# How to predict a sideband delay after changing the probe wavelength

> **Question:** I have the hydrogen sideband delay at a photoelectron energy of 17.39 eV with an 800 nm probe. We're switching to 1600 nm. Can I get the new delay from this figure, or do I need a new calculation?

You can get it from the figure, to about an attosecond. You need one slope and one unit conversion.

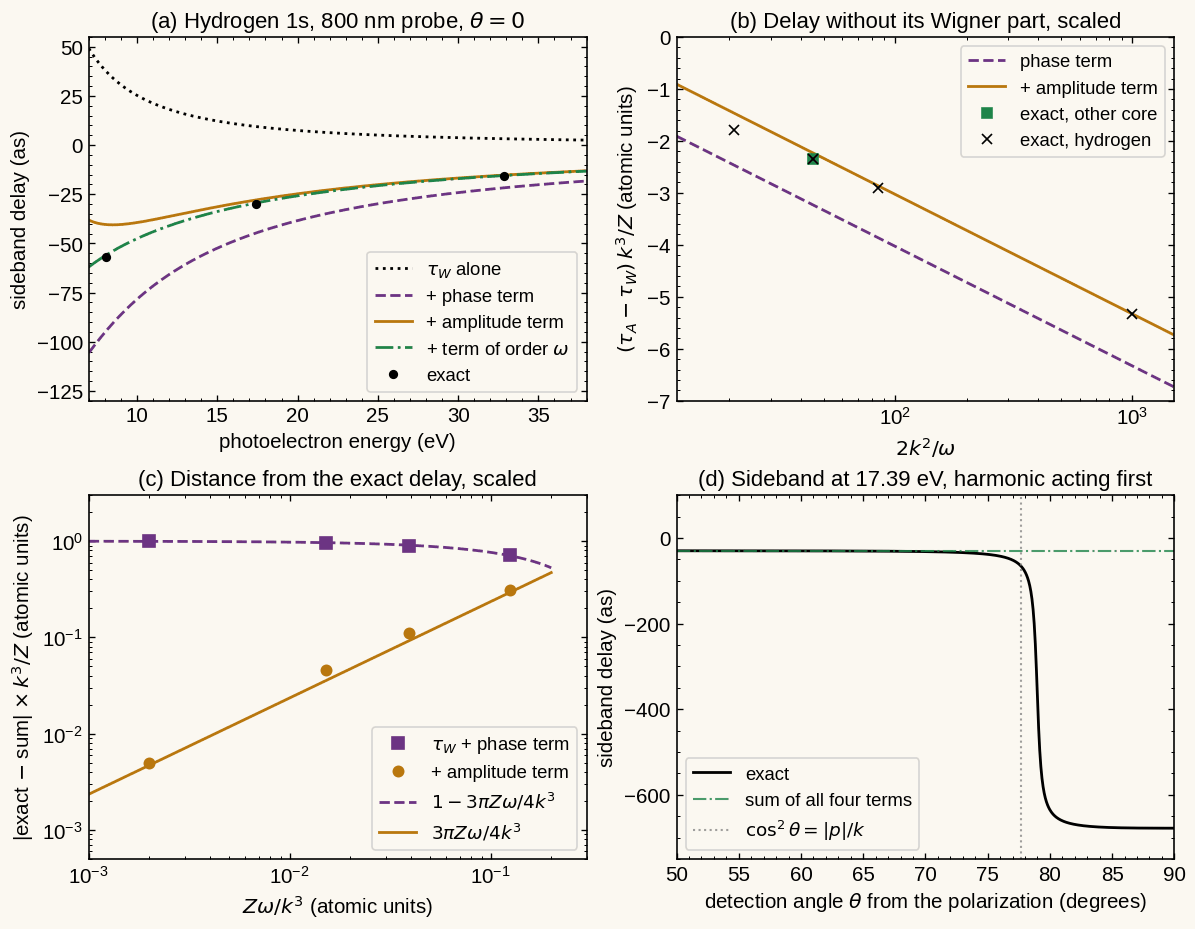

**What is plotted.** A harmonic photon frees the electron, then an infrared probe photon is absorbed or emitted. The two routes interfere in a sideband, and $\tau_A$ is the atom's contribution to the timing of that fringe. One part, $\tau_W$, is the Wigner delay from the first step. The rest comes from the probe acting on an electron that still feels the ion's charge $Z$. The "exact" points are numerical results for one electron and weak fields, with the harmonic acting first.

**Step 1: get the slope.** Go to panel (b) and follow the solid orange line from $10^2$ to $10^3$. It drops by about 2.3, which is $\ln 10$. So the scaled delay falls by $\ln 2 = 0.69$ each time $2k^2/\omega$ doubles. Here $k$ is the electron's momentum and $\omega$ the probe frequency, both in atomic units.

Going from 800 to 1600 nm halves $\omega$. The electron energy can stay the same: your sideband 20 simply becomes sideband 40. You therefore move right by exactly one doubling.

**Step 2: turn scaled units into attoseconds.** One vertical unit in (b) is worth $Z/k^3$ atomic units of time, and one atomic unit is 24.19 as. For your electron,

$$k=\sqrt{2\times 17.39/27.21}=1.131,\qquad k^3=1.445,$$

so one unit is $24.19/1.445 = 16.7$ as. The doubling costs

$$0.69\times 16.7\ \text{as} \approx 11.6\ \text{as}.$$

**Step 3: apply it.** Read the height of the middle black dot in panel (a) and go down by 11.6 as.

There is one small correction. The orange line in (c) shows what the logarithmic law leaves out, and it is proportional to $\omega$. At your present setting, $Z\omega/k^3 = 0.039$, it reads a little under 0.1 unit. Halving $\omega$ removes half of that, which gives back about 0.8 as. You should end up close to −41 as.

**Check it by a second route.** Panel (b) already holds a near twin of your new experiment. Your new $2k^2/\omega$ is about 90, and there is a hydrogen cross just to the left of that. It belongs to a faster electron and an 800 nm probe, but on these axes that hardly matters. Read its height, multiply by 16.7 as, and add the dotted $\tau_W$ curve from (a) at 17.4 eV. The two routes should agree within a couple of attoseconds.

**Why does a gentler photon give a bigger shift?** Close to the ion, the electron moves faster than its final speed. The head start this gives it grows as the logarithm of distance, because the Coulomb pull has such a long tail. A lower-frequency probe samples the motion further out, over a typical distance proportional to $k/\omega$. Each doubling of that distance adds the same amount of head start, hence the straight line.

**Would another atom need a new line?** Look for the green square in (b). It sits underneath a hydrogen cross, although it comes from a model atom with a different short-range core. The core changes $\tau_W$ a lot, but barely touches the rest. That split works when the first step, ionization by the harmonic alone, changes smoothly between one probe photon below the sideband and one above. Then, for another core with the same outer charge, starting from an s state, keep the 11.6 as shift and replace only $\tau_W$. If that energy window contains a resonance, or a Cooper minimum, where the ionization amplitude passes through zero, you do need a new calculation.

**Which formula should you use?** Include the amplitude term. In (b), the purple dashed line runs one full unit below the orange one all the way across. A softer probe won't close that gap, and at your energy it is worth 16.7 as.

**Where to put the detector.** All this is for electrons leaving along the polarization. Panel (d) shows how far you can turn away from it at 800 nm: stay on the flat part of the black curve, well before the cliff. There one of the two routes nearly vanishes, and the delay stops following this law.

**Now try two yourself:**

1. *Same electron, 400 nm probe.* Move one doubling to the left. This time the correction from (c) doubles, so it takes back some of what you gain.
2. *Same switch, 800 to 1600 nm, but at the rightmost dot in (a), 32.88 eV.* The slope is unchanged. Only the unit $Z/k^3$ shrinks, as energy to the power $-3/2$.

*Answers:* (1) about −20 as. (2) The logarithmic shift is $11.6/(32.88/17.39)^{3/2} \approx 4.5$ as, again towards more negative delay.